A massive Dirac cone, $\varepsilon=\pm\sqrt{(\hbar v_0k)^2+\Delta^2}$ with $\hbar v_0=0.30$ eV nm, has an intrinsic anomalous Hall conductivity that disappears when the half gap $\Delta$ is closed at fixed carrier density. Yet each full cone carries half a quantum for any nonzero $\Delta$. The curves follow from the Berry curvature of this continuum model at zero temperature, without scattering. In (a), the logarithmic measure makes equal areas equal contributions to $\sigma_{xy}$.

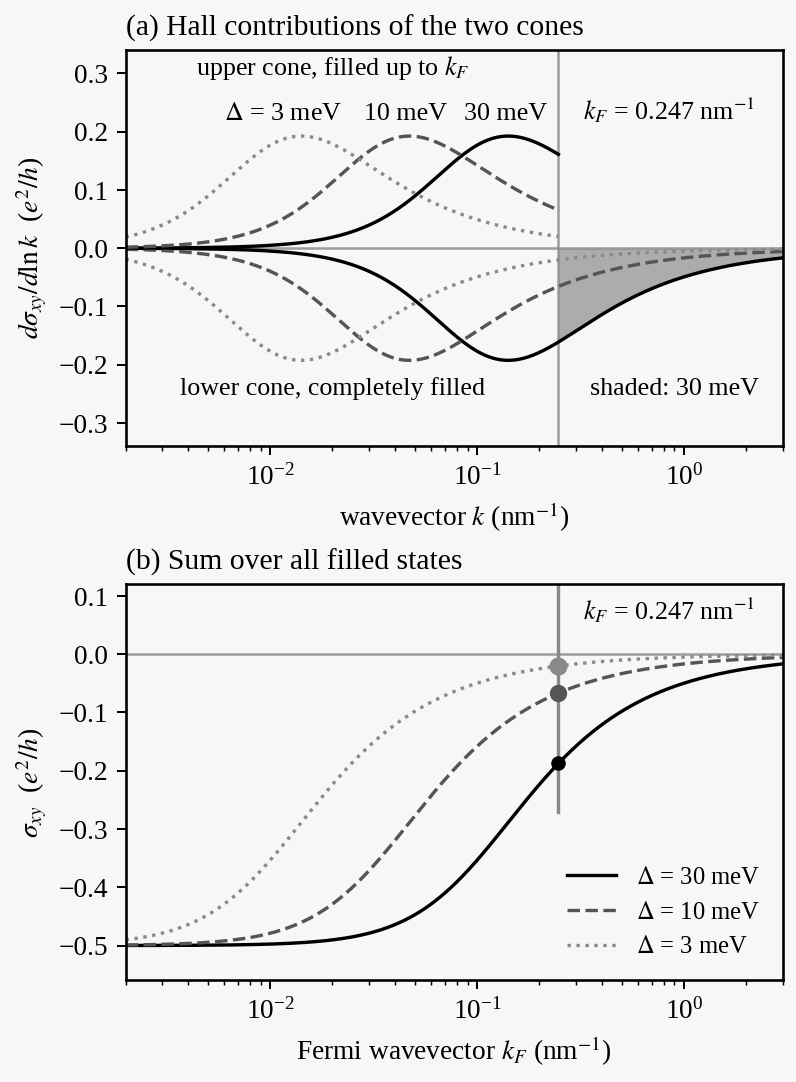

1. **The humps in (a) move without shrinking.** Compare the three peaks of the lower cone: same depth, same shape, different position. With $x=\hbar v_0k/\Delta$, the magnitude of each contribution is

 $$w=\frac{x^2}{2(1+x^2)^{3/2}}\,\frac{e^2}{h},$$

 so $\Delta$ enters only through the scale of $k$. Reducing it tenfold slides the hump one decade to the left and leaves its total area at $\tfrac12\,e^2/h$. The vanishing therefore can't come from a loss of Berry flux within a cone.

2. **Left of the vertical line, every curve has its mirror image.** The two states at a given $k$ have opposite curvature, and up to $k_F$ both are occupied. They cancel wavevector by wavevector. What survives is the lower cone beyond $k_F$, shaded for 30 meV and continuing past the right edge of the panel. The net response of this electron-doped cone is thus carried by filled valence states whose conduction partners are empty.

3. **The line cuts the three humps at different stages.** It meets the solid curve shortly after its extremum, but the dotted one far down its tail. Here is the reason for the vanishing: as $\Delta$ falls, the flux moves inward, into the region where both cones are filled. It is still there, but it has been paired off.

4. **On the tail, a height measures an area.** Read the dotted lower curve in (a) where it meets the line, then the lightest dot in (b). The two values agree within reading accuracy, although one is an integrand and the other an integral. For $x\gg1$, $w\propto1/k$, and integrating $1/k$ over $\ln k$ from $k_F$ to infinity returns $1/k_F$.

 The solid pair departs from this equality, and the departure measures the mass. Exactly,

 $$\frac{w(k_F)}{|\sigma_{xy}|}=1-\left(\frac{\Delta}{\varepsilon_F}\right)^2,$$

 where $\varepsilon_F$ is the Fermi energy measured from the middle of the gap. Reading 0.16 in (a) and 0.19 in (b) gives $\Delta/\varepsilon_F\approx\sqrt{1-0.16/0.19}\approx0.4$. The Fermi level is then about two and a half half-gaps above midgap, a result obtained without using the energy scale.

 The $1/k$ tail also fixes how the intrinsic part vanishes: linearly in $\Delta$ once $\Delta\ll\hbar v_0k_F$. This exponent need not survive scattering. For weak Gaussian short-range disorder, the total, including crossed impurity diagrams, vanishes as $\Delta^3$ at fixed $\varepsilon_F$, even in the limit of vanishing scattering rate.

5. **The curves in (b) are steepest at one common height.** Find that level on the vertical axis; it is the same for all three masses. Raising $k_F$ adds upper-cone states, so the slope on this logarithmic axis is the upper-cone height in (a). Its maximum lies at $x=\sqrt2$, where $\varepsilon_F=\sqrt3\,\Delta$. Since $\sigma_{xy}=-(e^2/2h)\,\Delta/\varepsilon_F$, fixing that ratio fixes the conductivity.

6. **At the left of (b), the curves gather again at half a quantum.** The dotted one is the last to arrive. However small the mass, a Fermi wavevector well below $\Delta/\hbar v_0$ leaves almost the whole hump unpaired. The limits therefore don't commute: $\Delta\to0$ at fixed $k_F$ gives zero, while $k_F\to0$ at fixed $\Delta$ gives $-\tfrac12\,e^2/h$. That half quantum belongs to a single continuum cone; in a topological-insulator film, the contributions of both surfaces must be added.